\section*{Premises and conventions}

I consider a real, measurable random process $\xi(t)$. In the application it is the fluctuating part of the local field at a spin, expressed as an angular frequency. Angle brackets denote the ensemble average, and the autocorrelation function is
\begin{equation}
G(t)=\langle \xi(s+t)\,\xi(s)\rangle .
\label{eq:G}
\end{equation}
I make three assumptions.
\begin{enumerate}
\item[(P1)] The process is stationary in the wide sense: its mean and the average in \eqref{eq:G} are independent of $s$. The mean has been subtracted, so $\langle\xi\rangle=0$ and $G(0)$ is the variance, which I take to be finite and positive.
\item[(P2)] $G(t)$ is continuous.
\item[(P3)] $G(t)$ is absolutely integrable over the whole time axis.
\end{enumerate}
Replacing $s$ by $s-t$ in \eqref{eq:G} exchanges the roles of the two factors, and the Cauchy--Schwarz inequality bounds the average of their product by the variance. Hence
\begin{equation}
G(-t)=G(t),\qquad |G(t)|\le G(0).
\label{eq:even}
\end{equation}

I define the spectral density as the two-sided Fourier transform with no prefactor,
\begin{equation}
J(\omega)=\int_{-\infty}^{\infty}G(t)\,e^{-i\omega t}\,dt ,
\label{eq:J}
\end{equation}
where the angular frequency $\omega$ runs over the whole real axis. By (P3) the integral converges for every $\omega$. Since $G$ is even, the sine part of the exponential integrates to zero, and
\begin{equation}
J(\omega)=2\int_0^{\infty}G(t)\cos\omega t\,dt .
\label{eq:cos}
\end{equation}
Thus $J$ is real and even. With $\xi$ an angular frequency, $G$ has the unit $\mathrm{s^{-2}}$ and $J$ the unit $\mathrm{s^{-1}}$.

\section*{The spectral density is not negative}

I take the Fourier amplitude of one realisation over a window of length $\theta$,
\begin{equation}
X_\theta(\omega)=\int_0^{\theta}\xi(s)\,e^{-i\omega s}\,ds .
\label{eq:X}
\end{equation}
Its squared modulus is a double integral over a square. Because $\langle|\xi(s)\xi(s')|\rangle\le G(0)$, Fubini's theorem lets me average under the integral signs:
\begin{equation}
\langle|X_\theta(\omega)|^2\rangle
=\int_0^{\theta}\!\!\int_0^{\theta}G(s-s')\,e^{-i\omega(s-s')}\,ds\,ds' .
\end{equation}
The integrand depends on the difference $t=s-s'$. At a given $t$ with $|t|\le\theta$, the variable $s'$ ranges over an interval of length $\theta-|t|$, so
\begin{equation}
\frac{\langle|X_\theta(\omega)|^2\rangle}{\theta}
=\int_{-\theta}^{\theta}\Bigl(1-\frac{|t|}{\theta}\Bigr)G(t)\,e^{-i\omega t}\,dt .
\label{eq:window}
\end{equation}
The integrand on the right is bounded in modulus by the integrable function $|G(t)|$, and the triangular weight tends to 1 at each $t$ as $\theta$ grows. The dominated convergence theorem gives
\begin{equation}
J(\omega)=\lim_{\theta\to\infty}\frac{\langle|X_\theta(\omega)|^2\rangle}{\theta}\ \ge\ 0 ,
\label{eq:positive}
\end{equation}
the inequality following because every member of the sequence is a mean square divided by a positive time.

\section*{The area sum rule}

To integrate $J$ over frequency without assuming that it is integrable, I insert a Gaussian cutoff with a time parameter $\epsilon>0$:
\begin{equation}
A(\epsilon)=\int_{-\infty}^{\infty}J(\omega)\,e^{-\epsilon^2\omega^2}\,d\omega .
\label{eq:A}
\end{equation}
When I substitute \eqref{eq:J}, the modulus of the integrand is $|G(t)|\,e^{-\epsilon^2\omega^2}$, which is integrable over the $(t,\omega)$ plane by (P3). I may therefore do the frequency integral first. It is the Gaussian integral
\begin{equation}
\int_{-\infty}^{\infty}e^{-\epsilon^2\omega^2-i\omega t}\,d\omega
=\frac{\sqrt{\pi}}{\epsilon}\,e^{-t^2/4\epsilon^2}.
\end{equation}
With the change of variable $t=2\epsilon q$ I obtain
\begin{equation}
A(\epsilon)=\frac{\sqrt{\pi}}{\epsilon}\int_{-\infty}^{\infty}G(t)\,e^{-t^2/4\epsilon^2}\,dt
=2\sqrt{\pi}\int_{-\infty}^{\infty}G(2\epsilon q)\,e^{-q^2}\,dq .
\label{eq:A2}
\end{equation}

Now I let $\epsilon$ decrease to zero in both expressions for $A$. In \eqref{eq:A2} the integrand is bounded by $G(0)e^{-q^2}$ because of \eqref{eq:even}, and it tends to that function at each $q$ because of (P2). By dominated convergence the limit is $2\sqrt{\pi}\,G(0)\sqrt{\pi}$. In \eqref{eq:A} the integrand is not negative, by \eqref{eq:positive}, and it rises towards $J(\omega)$ at each $\omega$. By monotone convergence the limit is the integral of $J$. Equating the two limits gives the sum rule
\begin{equation}
\boxed{\ \int_{-\infty}^{\infty}J(\omega)\,d\omega=2\pi\,G(0)\ }
\label{eq:sum}
\end{equation}
for any autocorrelation function that satisfies (P1)--(P3).

Since $J$ is even, the positive frequencies carry the area $\pi G(0)$. No time scale of the motion appears on the right of \eqref{eq:sum}. A change of the dynamics that leaves the variance fixed therefore redistributes $J$ along the frequency axis, and whatever area it adds in one range it removes from another.

\section*{Exponential correlation from two-site jumps}

I now let a particle occupy one of two sites, $A$ and $B$, where the local field has the fixed values $b_A$ and $b_B\ne b_A$. I assume that the jumps are instantaneous and form a Markov process, with constant positive rates $k_A$ for leaving $A$ and $k_B$ for leaving $B$. The probability $P_A$ of finding the particle at $A$ obeys
\begin{equation}
\frac{dP_A}{dt}=-k_AP_A+k_B(1-P_A)=-\frac{P_A-p_A}{\tau},
\label{eq:master}
\end{equation}
where the correlation time and the stationary occupations are
\begin{equation}
\tau=\frac{1}{k_A+k_B},\qquad p_A=k_B\tau,\qquad p_B=1-p_A=k_A\tau .
\label{eq:tau}
\end{equation}
The probability $P_B=1-P_A$ obeys the same relaxation equation with $p_B$ in place of $p_A$. Solving with the particle at site $i$ at time zero, I find the probability that it is at site $j$ at a time $t\ge0$:
\begin{equation}
P(j,t\,|\,i)=p_j+(\delta_{ij}-p_j)\,e^{-t/\tau}.
\label{eq:prop}
\end{equation}

I take the initial site to be distributed according to $p_A$ and $p_B$, which makes the process stationary. Subtracting the mean field $p_Ab_A+p_Bb_B$ leaves the two values
\begin{equation}
\xi_A=p_B(b_A-b_B),\qquad \xi_B=-p_A(b_A-b_B),
\end{equation}
which satisfy $\sum_i p_i\xi_i=0$. The autocorrelation function is the sum over initial and final sites, each pair weighted by its joint probability. For $t\ge0$,
\begin{equation}
G(t)=\sum_{i,j}p_i\,\xi_i\,P(j,t\,|\,i)\,\xi_j
=\bigl(1-e^{-t/\tau}\bigr)\Bigl(\sum_i p_i\xi_i\Bigr)^2+e^{-t/\tau}\sum_i p_i\xi_i^2 .
\end{equation}
The first term vanishes. In the second, the sum equals $(p_Ap_B^2+p_Bp_A^2)(b_A-b_B)^2$, and $p_A+p_B=1$. Extending to negative times with \eqref{eq:even}, I get
\begin{equation}
G(t)=G(0)\,e^{-|t|/\tau},\qquad G(0)=p_Ap_B\,(b_A-b_B)^2 .
\label{eq:exp}
\end{equation}
This function is continuous and its integral is $2G(0)\tau$, so (P1)--(P3) hold. For equivalent sites, with $k_A=k_B=k$ and $b_A-b_B=2\Delta$, the process takes the values $\pm\Delta$ and
\begin{equation}
G(0)=\Delta^2,\qquad \tau=\frac{1}{2k}.
\label{eq:equiv}
\end{equation}
The correlation time is then half the mean residence time $1/k$ at a site.

\section*{The Lorentzian}

For any stationary process with the exponential correlation function of \eqref{eq:exp}, I split the integral \eqref{eq:J} at $t=0$ and replace $t$ by $-t$ in the negative half:
\begin{equation}
J(\omega)=G(0)\int_0^{\infty}\Bigl[e^{-(1/\tau+i\omega)t}+e^{-(1/\tau-i\omega)t}\Bigr]dt
=G(0)\Bigl[\frac{\tau}{1+i\omega\tau}+\frac{\tau}{1-i\omega\tau}\Bigr].
\end{equation}
The contributions from the upper limit vanish because $\tau>0$. Over the common denominator the imaginary parts cancel, and
\begin{equation}
\boxed{\ J(\omega)=\frac{2\,G(0)\,\tau}{1+\omega^2\tau^2}\ }
\label{eq:lor}
\end{equation}
This is a Lorentzian centred on zero frequency, with height $2G(0)\tau$ and half width at half height $1/\tau$. The product of height and half width is independent of $\tau$.

Substituting $\omega\tau$ as the integration variable gives the area inside a band $|\omega|\le\Omega$:
\begin{equation}
\int_{-\Omega}^{\Omega}J(\omega)\,d\omega=4G(0)\arctan\Omega\tau .
\end{equation}
As $\Omega\to\infty$ the arctangent tends to $\pi/2$, and I recover $2\pi G(0)$, in agreement with \eqref{eq:sum}. The fraction of the total area inside the band is
\begin{equation}
\phi(\Omega)=\frac{2}{\pi}\arctan\Omega\tau .
\label{eq:frac}
\end{equation}
Half of the area therefore lies at $|\omega|<1/\tau$ and half outside.

\section*{The maximum at fixed frequency}

I now hold $G(0)$ and a frequency $\omega\ne0$ fixed and vary $\tau$. Differentiating \eqref{eq:lor} gives
\begin{equation}
\frac{\partial J}{\partial\tau}=2G(0)\,\frac{1-\omega^2\tau^2}{(1+\omega^2\tau^2)^2}.
\label{eq:deriv}
\end{equation}
The derivative is positive for $\tau<1/|\omega|$ and negative for $\tau>1/|\omega|$. The stationary point between these ranges is therefore the global maximum, and inserting it in \eqref{eq:lor} gives
\begin{equation}
\boxed{\ \max_{\tau>0}J(\omega)=\frac{G(0)}{|\omega|}\quad\text{at}\quad\tau=\frac{1}{|\omega|}\ }
\label{eq:max}
\end{equation}
At $\omega=0$ there is no maximum, since $J(0)=2G(0)\tau$ grows without bound.

Read as a function of frequency, \eqref{eq:deriv} shows how the fixed area moves. Slowing the motion raises $J$ at $|\omega|<1/\tau$ and lowers it at $|\omega|>1/\tau$. A given frequency gains spectral density while it lies inside the half width, and loses it once the half width has shrunk past it. By \eqref{eq:frac}, the maximum occurs when the band bounded by $\pm\omega$ holds half of the area.

With $y=|\omega|\tau$, the whole dependence on $\tau$ takes the form
\begin{equation}
J(\omega)=\frac{G(0)}{|\omega|}\,\frac{2y}{1+y^2}=\frac{G(0)}{|\omega|}\,\frac{1}{\cosh(\ln y)} .
\label{eq:sech}
\end{equation}
The peak is symmetric in $\ln\tau$, so each value of $J$ between zero and the maximum belongs to two correlation times whose product is $1/\omega^2$. Half of the maximum is reached where $y^2-4y+1=0$, that is at
\begin{equation}
y_\pm=2\pm\sqrt{3}.
\label{eq:half}
\end{equation}
These two correlation times differ by the factor $y_+/y_-=7+4\sqrt{3}$, or $13.9$. On the fast side of the peak, the limiting form $2G(0)\tau$ exceeds \eqref{eq:lor} by the factor $1+y^2$. On the slow side, the limiting form $2G(0)/\omega^2\tau$ exceeds it by the factor $1+y^{-2}$.

The bound in \eqref{eq:max} extends to a finite sum of exponentials, $G(t)=\sum_n G_n e^{-|t|/\tau_n}$ with all $G_n>0$. The transform is linear, so I can apply \eqref{eq:max} term by term:
\begin{equation}
J(\omega)=\sum_n\frac{2G_n\tau_n}{1+\omega^2\tau_n^2}\le\sum_n\frac{G_n}{|\omega|}=\frac{G(0)}{|\omega|}.
\end{equation}
Equality requires every $\tau_n$ to equal $1/|\omega|$. A spread of correlation times thus keeps $J$ below the single-exponential maximum, while the area stays $2\pi G(0)$.

The bound does not follow from (P1)--(P3) alone. To show this, I multiply the two-site process by $\sqrt{2}\cos(\omega_1t+\chi)$, with $\omega_1>0$ and an independent phase $\chi$ distributed uniformly over a full period. The new correlation function is $G(0)e^{-|t|/\tau}\cos\omega_1t$, and its transform is the mean of two Lorentzians centred on $\pm\omega_1$. At $\omega=\omega_1$ that transform equals
\begin{equation}
G(0)\,\tau\Bigl[1+\frac{1}{1+4\omega_1^2\tau^2}\Bigr],
\end{equation}
which exceeds $G(0)/\omega_1$ whenever $\omega_1\tau\ge1$, although the sum rule still holds.

\section*{From the spectral density to a relaxation rate}

I let the jumping particle carry a spin $1/2$, with dimensionless spin operators $S_x$, $S_y$, $S_z$. I include the mean local field in the static field, which defines the $z$ axis and the Larmor frequency $\omega_0>0$. I assume that the fluctuating field is classical, is unaffected by the spin and points along $x$:
\begin{equation}
H(t)=\hbar\bigl[-\omega_0S_z+\xi(t)\,S_x\bigr].
\label{eq:H}
\end{equation}
The two Zeeman levels are separated by $\hbar\omega_0$, and the matrix element of $S_x$ between them is $1/2$. In first-order time-dependent perturbation theory the amplitude for a spin flip during a window $\theta$ is $-\tfrac{i}{2}X_\theta(\mp\omega_0)$, the sign depending on the direction of the flip. Because $\xi$ is real, both directions have the same mean probability, $\tfrac14\langle|X_\theta(\omega_0)|^2\rangle$.

For the exponential correlation function I evaluate \eqref{eq:window} by an integration by parts. With $\lambda=1/\tau+i\omega_0$,
\begin{equation}
\langle|X_\theta(\omega_0)|^2\rangle
=2G(0)\,\mathrm{Re}\int_0^{\theta}(\theta-t)\,e^{-\lambda t}\,dt
=\theta J(\omega_0)-2G(0)\,\mathrm{Re}\,\frac{1-e^{-\lambda\theta}}{\lambda^2}.
\end{equation}
Since $|1-e^{-\lambda\theta}|\le2$, the modulus of the last term is at most $4G(0)/|\lambda|^2=2\tau J(\omega_0)$. Its ratio to the first term is at most $2\tau/\theta$. For $\theta\gg\tau$ the flip probability therefore grows linearly in time, at the rate
\begin{equation}
W=\tfrac14J(\omega_0).
\end{equation}

I assume weak coupling, $(b_A-b_B)^2\tau^2\ll1$, which by \eqref{eq:exp} and $p_Ap_B\le1/4$ implies $G(0)\tau^2\ll1$. Then $W\tau\le G(0)\tau^2/2\ll1$, so there are windows with $\tau\ll\theta\ll1/W$, long enough for linear growth and short enough for a small flip probability. I treat successive windows as independent. The level populations then obey $\dot n_+=-W(n_+-n_-)=-\dot n_-$, and their difference decays at the rate $2W$. I further assume a high temperature, $\hbar\omega_0\ll k_BT$, and take the same rate for the return of this difference to its thermal value. The longitudinal relaxation time $T_1$ is then given by
\begin{equation}
\frac{1}{T_1}=\frac12J(\omega_0)=\frac{G(0)\,\tau}{1+\omega_0^2\tau^2}.
\label{eq:T1}
\end{equation}
By \eqref{eq:max}, its least value at fixed $G(0)$ and $\omega_0$ is
\begin{equation}
T_{1,\min}=\frac{2\omega_0}{G(0)}\quad\text{at}\quad\omega_0\tau=1 .
\label{eq:T1min}
\end{equation}

For equivalent sites I can check the factor $1/2$ in \eqref{eq:T1} without the assumption of independent windows. Under \eqref{eq:H} the spin expectation value obeys $\dot{\mathbf M}=(\xi,0,-\omega_0)\times\mathbf M$. Let $\mathbf M^A$ and $\mathbf M^B$ be its averages over the trajectories that are currently at $A$ and at $B$, each weighted by the probability of that site. Each precesses in its own field, and the jumps add $k(\mathbf M^B-\mathbf M^A)$ to $\dot{\mathbf M}^A$ and the opposite to $\dot{\mathbf M}^B$. The combinations $m=M_z^A+M_z^B$, $u=M_x^A-M_x^B$ and $v=M_y^A-M_y^B$ form a closed system:
\begin{equation}
\dot m=\Delta\,v,\qquad
\dot u=\omega_0v-\frac{u}{\tau},\qquad
\dot v=-\omega_0u-\Delta\,m-\frac{v}{\tau}.
\end{equation}
For a solution proportional to $e^{-rt}$, eliminating $u$ and $v$ gives
\begin{equation}
r=\frac{\Delta^2\,(1/\tau-r)}{(1/\tau-r)^2+\omega_0^2}.
\label{eq:cubic}
\end{equation}
The root that vanishes with $\Delta$ is found to order $\Delta^2$ by setting $r=0$ on the right. The result is $\Delta^2\tau/(1+\omega_0^2\tau^2)$, which is \eqref{eq:T1} with $G(0)=\Delta^2$.

\section*{Illustration: two-site proton jumps in palladium hydride}

I model a proton in a palladium hydride contact layer as a spin $1/2$ that jumps between two equivalent interstitial sites, at a given Larmor frequency $\omega_0/2\pi=40\ \mathrm{MHz}$. I assume a transverse local field $\pm\Delta$ with $\Delta/2\pi=10\ \mathrm{kHz}$, independent of temperature. For the jump rate I assume the Arrhenius law $k=k_0e^{-E/k_BT}$, with an assumed prefactor $k_0=10\ \mathrm{ps^{-1}}$ and an assumed barrier $E=0.25\ \mathrm{eV}$. All the numbers below belong to this model and are not properties of the real hydride.

By \eqref{eq:equiv} the variance is $G(0)=3950\ \mathrm{ms^{-2}}$. By \eqref{eq:sum} the area under $J$ is $2.48 \times 10^{4}\ \mathrm{ms^{-2}}$ at every temperature. The correlation time, and the temperature at which $\omega_0\tau$ takes a chosen value $y>\omega_0/2k_0$, are
\begin{equation}
\tau=\frac{e^{E/k_BT}}{2k_0},\qquad
T(y)=\frac{E}{k_B\ln(2k_0y/\omega_0)} .
\label{eq:Ty}
\end{equation}

The spectral density at the Larmor frequency peaks when $\tau=1/\omega_0=3.98\ \mathrm{ns}$, which the model reaches at $T_*=T(1)=257\ \mathrm{K}$. The peak value is $G(0)/\omega_0=15.7\ \mathrm{s^{-1}}$, and \eqref{eq:T1min} gives $T_{1,\min}=127\ \mathrm{ms}$. Combining \eqref{eq:sech}, \eqref{eq:T1} and \eqref{eq:Ty}, I obtain the full temperature dependence,
\begin{equation}
T_1(T)=T_{1,\min}\cosh\Bigl[\frac{E}{k_B}\Bigl(\frac1T-\frac1{T_*}\Bigr)\Bigr].
\label{eq:cosh}
\end{equation}
By \eqref{eq:half}, $T_1$ is twice its minimum at $T(y_+)=230\ \mathrm{K}$ and at $T(y_-)=291\ \mathrm{K}$. The table lists these three temperatures and one further temperature on each side, with the area fraction $\phi(\omega_0)$ from \eqref{eq:frac}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $\tau$ (ns) & $\omega_0\tau$ & $J(\omega_0)$ ($\mathrm{s^{-1}}$) & $T_1$ (ms) & $\phi(\omega_0)$\\
\hline
$200$ & $99.7$ & $25.1$ & $1.25$ & $1600$ & $0.975$\\
$230$ & $14.8$ & $3.73$ & $7.85$ & $255$ & $0.833$\\
$257$ & $3.98$ & $1$ & $15.7$ & $127$ & $0.500$\\
$291$ & $1.07$ & $0.268$ & $7.85$ & $255$ & $0.167$\\
$350$ & $0.199$ & $0.0500$ & $1.57$ & $1280$ & $0.032$\\
\hline
\end{tabular}
\end{center}

The two parameters that I assumed small are largest in the coldest row, where $(b_A-b_B)^2\tau^2=4\Delta^2\tau^2=1.6 \times 10^{-4}$ and $\hbar\omega_0/k_BT=9.6 \times 10^{-6}$. In every row the slow root of \eqref{eq:cubic} agrees with $1/T_1$ from \eqref{eq:T1} to better than one part in a million.

From the hottest row to the coldest, the correlation time grows by a factor of $501$. The Lorentzian becomes taller and narrower by that factor at constant area, and the share of the area at $|\omega|<\omega_0$ rises from $0.032$ to $0.975$. Relaxation is fastest when that share is one half. The barrier, the prefactor and the Larmor frequency set the temperature $T_*$ at which this happens, while the minimum relaxation time of $127\ \mathrm{ms}$ is fixed by the variance of the local field and the Larmor frequency.

Temperature runs from 200 to 350 K in the plot of $T_1$ from \eqref{eq:cosh}, with $\omega_0/2\pi=40\ \mathrm{MHz}$, $\Delta/2\pi=10\ \mathrm{kHz}$, $k_0=10\ \mathrm{ps^{-1}}$ and $E=0.25\ \mathrm{eV}$ held fixed. The full result approaches the slow limit $\omega_0^2\tau/G(0)$ on the cold side and the fast limit $1/[G(0)\tau]$ on the hot side. It is the sum of these two limits, so at $T_*=257\ \mathrm{K}$, where they cross, its minimum lies a factor of 2 above them.

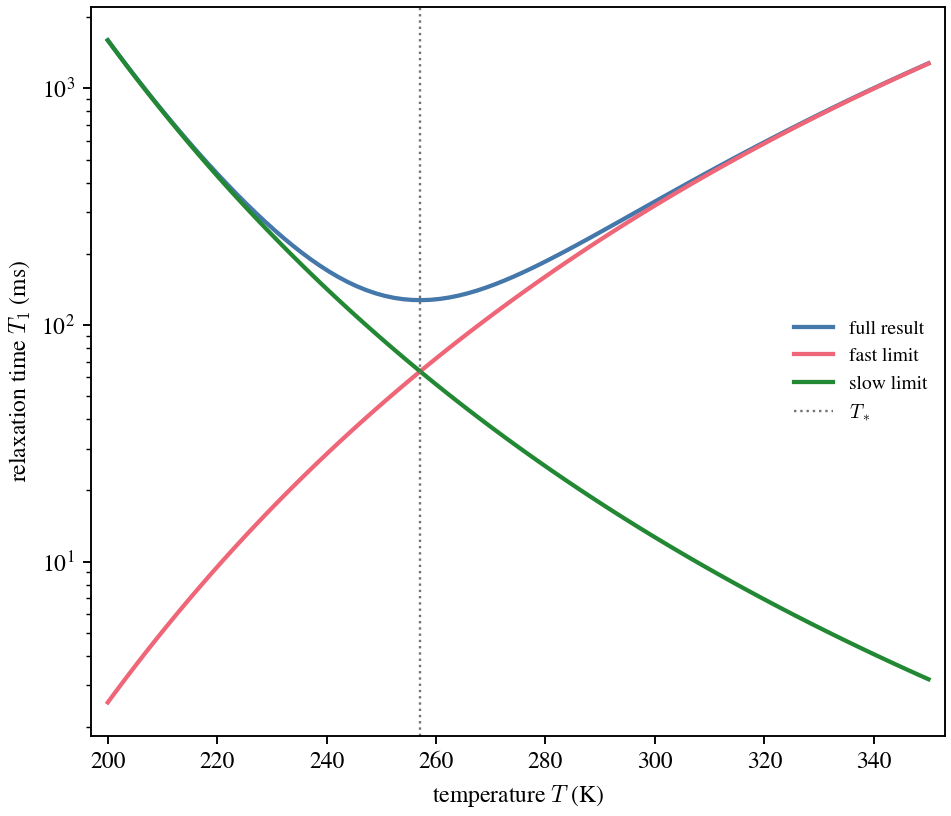

